# Ring-polymer instanton rate

## Result

A particle of mass $m$ crosses a barrier at temperature $T$. Put $\beta=1/k_BT$, $\beta_N=\beta/N$ and $\varepsilon=\beta_N\hbar$. The ring-polymer potential of $N$ beads $\mathbf r_i$, with $\mathbf r_{N+1}=\mathbf r_1$, is

$$U_N=\sum_{i=1}^{N}\left[\frac{m}{2\varepsilon^2}|\mathbf r_{i+1}-\mathbf r_i|^2+V(\mathbf r_i)\right].$$

Below the crossover temperature $T_0=\hbar\omega_b/2\pi k_B$, and for large $N$, $U_N$ has a saddle with one negative Hessian eigenvalue and one eigenvalue that tends to zero. The steepest-descent rate $k$ obeys

$$kQ_r=\frac{1}{\beta_N\hbar}\sqrt{\frac{mB_N}{2\pi\beta_N\hbar^2}}\;{\prod_k}'\frac{1}{\beta_N\hbar|\eta_k|}\;e^{-\beta_NU_N},\qquad B_N=\sum_i|\mathbf r_{i+1}-\mathbf r_i|^2. \tag{1}$$

Here $Q_r$ is the reactant partition function and $\eta_k^2$ are the eigenvalues of the Hessian of $U_N$ divided by $m$. The prime omits the near-zero eigenvalue; the negative one enters by its modulus. At fixed $\beta$, with relative error of order $1/N^2$, (1) tends to Miller's form

$$kQ_r=\frac{e^{-S/\hbar}}{\sqrt{2\pi\hbar\,|d\tau/dE|}}\prod_{j=1}^{f-1}\frac{1}{2\sinh(u_j/2)}, \tag{2}$$

where $S$ is the Euclidean action of the periodic orbit, $\tau(E)$ its period at energy $E$, and $u_j$ its transverse stability exponents.

## Premises

1. In $f$ dimensions, with path coordinate $x$ and transverse coordinates $y_j$, the potential is smooth and
$$V(\mathbf r)=V(x)+\tfrac12m\sum_j\omega_j^2(x)\,y_j^2+O(y^3),\qquad \omega_j^2(x)>0 .$$
2. $V(x)$ has one barrier top between the wells, with $V''=-m\omega_b^2$ there. In the inverted potential $-V$, the period $\tau(E)$ tends to $2\pi/\omega_b$ at the top, has $\tau'(E)<0$, and takes the value $\beta\hbar$ for the given $T<T_0$.
3. A rate constant exists and is given by the imaginary part of the free energy, $k=(2/\hbar)|\mathrm{Im}\,F|$ with $F=-\beta^{-1}\ln Q$. The real part of $Q$ is $Q_r$, and $|\mathrm{Im}\,Q|\ll Q_r$. Hence
$$kQ_r=\frac{2}{\beta\hbar}|\mathrm{Im}\,Q|. \tag{3}$$
4. $\mathrm{Im}\,Q$ is evaluated by steepest descent about the saddle. The contour leaves the saddle along half of the imaginary axis of the unstable mode.

## Proof

### 1. The periodic orbit

For $N\to\infty$ the quantity $\beta_NU_N$ becomes $S/\hbar$ with $S=\int_0^{\beta\hbar}(\tfrac12m|\dot{\mathbf r}|^2+V)\,dt$, where $t$ is imaginary time. Premise 1 has no term linear in $y_j$, so $y_j=0$ is stationary. Along the path,

$$m\ddot x=V'(x),\qquad E=V(x)-\tfrac12m\dot x^2 .$$

The orbit must have period $\beta\hbar$, so $\tau(E)=\beta\hbar$. By premise 2 this fixes one energy below the barrier top. With $W=\int_0^{\beta\hbar}m\dot x^2dt$, energy conservation gives $S=W+\beta\hbar E$.

### 2. A determinant identity

At $y_j=0$ the Hessian splits into one block per coordinate. Multiplied by $\varepsilon^2/m$, each block is a cyclic matrix $J$ with diagonal elements $d_i$ and $-1$ between neighbours:

$$d_i=2+\varepsilon^2V''(x_i)/m\ \text{(path)},\qquad d_i=2+\varepsilon^2\omega_j^2(x_i)\ \text{(transverse)}.$$

Its eigenvalues are $(\beta_N\hbar)^2\eta_k^2$. The equation $Jy=0$ is the recursion $y_{i+1}=d_iy_i-y_{i-1}$, with transfer matrix

$$M=\prod_{i=N}^{1}\begin{pmatrix}d_i&-1\\1&0\end{pmatrix},\qquad \det M=1 .$$

For $N\ge3$,

$$\det J=\mathrm{tr}\,M-2. \tag{4}$$

To prove this, replace every $d_i$ by $d_i+\lambda$. Both sides become monic polynomials of degree $N$ in $\lambda$. The left side vanishes when a periodic solution exists, thus when $M$ has eigenvalue 1, thus when $\det(M-1)=2-\mathrm{tr}\,M=0$. The zeros therefore coincide. If the eigenvalues of $J$ are distinct, the polynomials are equal. Widely spaced $d_i$ give distinct eigenvalues, so the set of $d_i$ with distinct eigenvalues is dense, and continuity gives (4) for all $d_i$.

### 3. Transverse modes

A transverse $J$ is the sum of a non-negative matrix and a positive diagonal one, so $\det J>0$ and $\mathrm{tr}\,M>2$. Write $\mathrm{tr}\,M=2\cosh u_{j,N}$ with $u_{j,N}>0$. Then (4) gives

$$\prod_k\frac{1}{\beta_N\hbar|\eta_k|}=\frac{1}{\sqrt{\det J}}=\frac{1}{2\sinh(u_{j,N}/2)} .$$

As $N\to\infty$, $e^{\pm u_j}$ are the Floquet multipliers of $\ddot y=\omega_j^2(x(t))\,y$ over one period.

### 4. The path block and its zero mode

Consider $\ddot y=(V''/m+\mu)y$ over the period $P=\tau(E)$, with monodromy matrix $M(\mu)$ acting on $(y,\dot y)$, and put $D(\mu)=\mathrm{tr}\,M(\mu)-2$. At $\mu=0$ two solutions are $y_1=\dot x$ and $y_2=\partial x/\partial E$. Differentiating $x(t+\tau(E);E)=x(t;E)$ with respect to $E$ gives

$$y_2(t+P)=y_2(t)-\tau'(E)\,y_1(t).$$

Differentiating the energy gives $1=V'y_2-m\dot x\dot y_2=m(\dot y_1y_2-y_1\dot y_2)$. The Wronskian is thus $w=y_1\dot y_2-\dot y_1y_2=-1/m$.

First-order variation of $M$, with cyclic invariance of the trace, gives $D'(0)=\int_0^Pg(t)\,dt$. Here $g(t)$ is the value at $t+P$ of the solution that has value 0 and slope 1 at $t$:

$$g(t)=\frac{y_1(t)y_2(t+P)-y_2(t)y_1(t+P)}{w}=m\,\tau'(E)\,\dot x^2(t).$$

Therefore

$$D(0)=0,\qquad D'(0)=W\,\tau'(E)<0. \tag{5}$$

### 5. One negative eigenvalue

Let $h_0<h_1\le h_2<\dots$ be the periodic eigenvalues of $L=-d^2/dt^2+V''/m$. The zero mode $\dot x$ vanishes at the two turning points of each period. By the oscillation theorem for periodic Sturm–Liouville problems it belongs to $h_1$ or $h_2$, so $L$ has one or two negative eigenvalues.

The zeros of $D$ are $\mu=-h_k$, counted with multiplicity, and $D>0$ for large $\mu$. By (5), $D$ is negative just above $\mu=0$, so an odd number of zeros lies at $\mu>0$. Hence $L$ has one negative eigenvalue, and its zero eigenvalue is simple.

For finite $N$, write the beads as $x_i=x(i\varepsilon+s)+w_i$, with $w$ orthogonal to the tangent vector $\dot x(i\varepsilon+s)$. Central differences have truncation error $O(\varepsilon^2)$. For large $N$ the Hessian on the orthogonal space is therefore nonsingular with one negative eigenvalue, and the implicit function theorem gives a stationary $w(s)=O(\varepsilon^2)$. The remaining function of $s$ is continuous on a circle and has a minimum. There $U_N$ is stationary, and its reduced curvature along $s$ is non-negative. Since the inertia of a block matrix adds over a block and its Schur complement, this point has one negative eigenvalue.

### 6. The steepest-descent integral

In mass-weighted coordinates $\mathbf q_i=\sqrt m\,\mathbf r_i$,

$$Q=\left(\frac{1}{2\pi\beta_N\hbar^2}\right)^{fN/2}\int d^{fN}q\;e^{-\beta_NU_N}.$$

- Each positive mode gives $\sqrt{2\pi/(\beta_N\eta_k^2)}$. With one factor $(2\pi\beta_N\hbar^2)^{-1/2}$ this is $1/(\beta_N\hbar\eta_k)$.
- The negative mode gives, on the half contour, an imaginary factor of modulus $\tfrac12\cdot1/(\beta_N\hbar|\eta_k|)$.
- The near-zero mode is integrated along the closed curve $x(i\varepsilon+s)$, $0\le s<\beta\hbar$. Since $x_{i+1}-x_i=\varepsilon\dot x+O(\varepsilon^2)$ at a bead and $\varepsilon\dot x+O(\varepsilon^3)$ at the midpoint of a link, and since sums of smooth periodic functions do not depend on this shift to order $\varepsilon^2$, the length is
$$\int_0^{\beta\hbar}ds\,\sqrt{m\sum_i\dot x_i^2}=\frac{\beta\hbar}{\varepsilon}\sqrt{mB_N}=N\sqrt{mB_N}$$
up to relative order $\varepsilon^2$. One factor $(2\pi\beta_N\hbar^2)^{-1/2}$ remains for it.

Hence

$$|\mathrm{Im}\,Q|=\frac N2\sqrt{\frac{mB_N}{2\pi\beta_N\hbar^2}}\;{\prod_k}'\frac{1}{\beta_N\hbar|\eta_k|}\;e^{-\beta_NU_N}.$$

Insertion in (3), with $N/(\beta\hbar)=1/(\beta_N\hbar)$, gives (1).

### 7. The limit and its error

*Exponent.* At the midpoint of a link, $(x_{i+1}-x_i)/\varepsilon=\dot x+\varepsilon^2\dddot x/24+O(\varepsilon^4)$. By the Euler–Maclaurin formula the sum over a smooth periodic function equals its integral to every power of $\varepsilon$. After one integration by parts,

$$\hbar\beta_NU_N=S-\frac{\varepsilon^2}{24}\int_0^{\beta\hbar}m\ddot x^2\,dt+O(\varepsilon^4). \tag{6}$$

The shift of the orbit is $O(\varepsilon^2)$ and enters at $O(\varepsilon^4)$, because $S$ is stationary.

*Determinants.* The recursion of step 2 is the central-difference scheme for the equations of steps 3 and 4. Its transfer matrix has the trace of the monodromy matrix up to $O(\varepsilon^2)$, so $u_{j,N}=u_j+O(\varepsilon^2)$. For the path block put $\lambda=\varepsilon^2\mu$. Then $\det(J+\varepsilon^2\mu)=D(\mu)+O(\varepsilon^2)$. Both sides are analytic in $\mu$, so the derivatives agree to the same order. The near-zero eigenvalue of $J/\varepsilon^2$ is $O(\varepsilon^2)$, and the sum of the inverses of the others is bounded, so the derivative of the determinant equals the primed product up to relative order $\varepsilon^2$:

$${\prod_k}'(\beta_N\hbar)^2\eta_k^2=\frac{W\tau'(E)}{\varepsilon^2}\left[1+O(\varepsilon^2)\right]. \tag{7}$$

*Assembly.* From step 6, $mB_N=\varepsilon W[1+O(\varepsilon^2)]$. With $\beta_N\hbar^2=\varepsilon\hbar$, the path part of the prefactor in (1) becomes

$$\frac1\varepsilon\sqrt{\frac{W}{2\pi\hbar}}\;\frac{\varepsilon}{\sqrt{W|\tau'(E)|}}=\frac{1}{\sqrt{2\pi\hbar|\tau'(E)|}} .$$

With step 3 and (6) this is (2). Every correction is of order $\varepsilon^2=(\beta\hbar/N)^2$. ∎

### 8. Check of the factor one half

For $f=1$, take the semiclassical transmission probability $e^{-W(E)/\hbar}$ below the barrier. Then $kQ_r=(2\pi\hbar)^{-1}\int dE\,e^{-\beta E-W(E)/\hbar}$. Since $W'(E)=-\tau(E)$, the exponent is stationary at $\tau(E)=\beta\hbar$ and has second derivative $\tau'(E)/\hbar<0$. The Gaussian integral gives $(2\pi\hbar|\tau'|)^{-1/2}e^{-S/\hbar}$, in agreement with (2) and thus with premises 3 and 4.

## Illustration: hydrogen hopping on a square metal surface

The system is a model of H on the (100) face of a nickel contact at 50 K. The lattice is rigid, and an atom of mass 1.008 amu hops along a straight line between neighbouring sites. The barrier $V_0=$ 0.1 eV and the hop length $a=$ 2.5 Å are assumed, so the rates below are the model's. The path potential is

$$V(x)=\tfrac12V_0(1+\cos\theta),\qquad \theta=2\pi x/a,\qquad \omega_b=\frac{2\pi}{a}\sqrt{\frac{V_0}{2m}} .$$

The transverse frequencies are taken as constant along the path. With equal $N$ in the saddle and the reactant, their factors cancel in $k$. The path factor of $Q_r$ is that of one harmonic well at $N\to\infty$. The well has frequency $\omega_b$, because $V''(a/2)=-V''(0)$, so this factor is $1/[2\sinh(\beta\hbar\omega_b/2)]$.

**Orbit.** Let $\kappa=\sin^2(\theta/2)$ at the turning point, so $E=V_0(1-\kappa)$ and $\dot\theta^2=4\omega_b^2[\kappa-\sin^2(\theta/2)]$. The substitution $\sin(\theta/2)=\sqrt\kappa\sin\varphi$ gives $\dot\varphi=\omega_b\sqrt{1-\kappa\sin^2\varphi}$. With the complete elliptic integrals $\mathsf K,\mathsf E$ of parameter $\kappa$, and $\mathsf G=\mathsf E-(1-\kappa)\mathsf K$,

$$\tau=\frac{4\mathsf K}{\omega_b},\qquad W=\frac{8V_0}{\omega_b}\mathsf G,\qquad \left|\frac{d\tau}{dE}\right|=\frac{2\mathsf G}{\omega_bV_0\,\kappa(1-\kappa)} .$$

The last expression uses $d\mathsf K/d\kappa=\mathsf G/[2\kappa(1-\kappa)]$. Since $\mathsf K$ grows with $\kappa$, $\tau'(E)<0$ as premise 2 requires.

**Negative mode.** The function $\cos(\theta/2)$ has no zero on the orbit. Inserting $\ddot\theta=-\omega_b^2\sin\theta$ and the expression for $\dot\theta^2$ gives $L\cos(\theta/2)=-(1-\kappa)\omega_b^2\cos(\theta/2)$. The negative eigenvalue is thus $-(1-\kappa)\omega_b^2$.

**Numbers.** The crossover temperature is $T_0=$ 66.8 K, above 50 K. The condition $4\mathsf K=\beta\hbar\omega_b$ gives $\kappa=$ 0.716, $E=$ 28.4 meV and $S/\hbar=$ 20.6.

The bead positions follow from $\theta_{i+1}=2\theta_i-\theta_{i-1}-(\varepsilon\omega_b)^2\sin\theta_i$, with a bead at each turning point and each crossing of the barrier top. Diagonalising the Hessian and using (1) gives:

| $N$ | $\beta_NU_N$ | $k$ (s⁻¹) | $\ln(k_N/k_\infty)$ |
|---|---|---|---|
| 16 | 20.548 | 1.132 × 10⁶ | 0.0748 |
| 32 | 20.621 | 1.070 × 10⁶ | 0.0184 |
| $\infty$, from (2) | 20.645 | 1.051 × 10⁶ | 0 |

Doubling $N$ divides the logarithmic deviation by 4.05, close to the factor 4 of a $1/N^2$ error. At $N=$ 32 the exponent $\beta_NU_N$ differs from $S/\hbar$ by −0.0239, and the leading term of (6) is −0.0239.

Classical harmonic transition-state theory for the same model gives $(\omega_b/2\pi)e^{-\beta V_0}=$ 729 s⁻¹. The instanton rate of the model at 50 K, $k=$ 1.05 × 10⁶ s⁻¹, is larger by a factor of 1440.

How does the gap between the instanton rate and the classical rate change with temperature below $T_0$? Both rates of the model are plotted against $T$, the instanton rate from (2), with $V_0=$ 0.1 eV, $a=$ 2.5 Å and the mass 1.008 amu held fixed. On cooling, the classical rate falls by orders of magnitude while the instanton rate falls far less, so the gap widens.

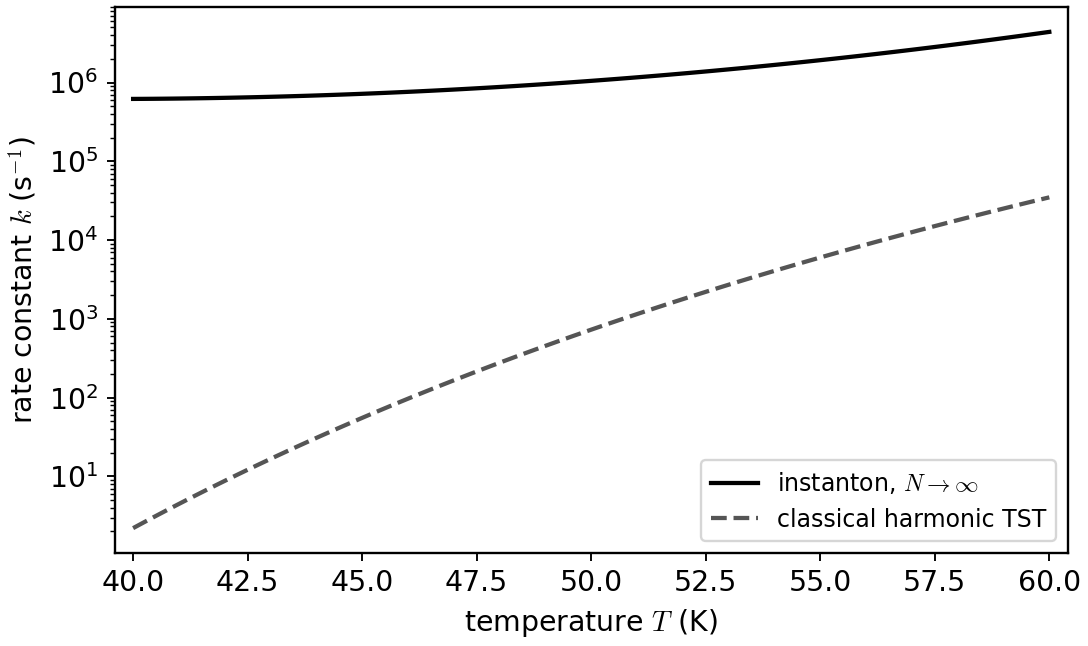

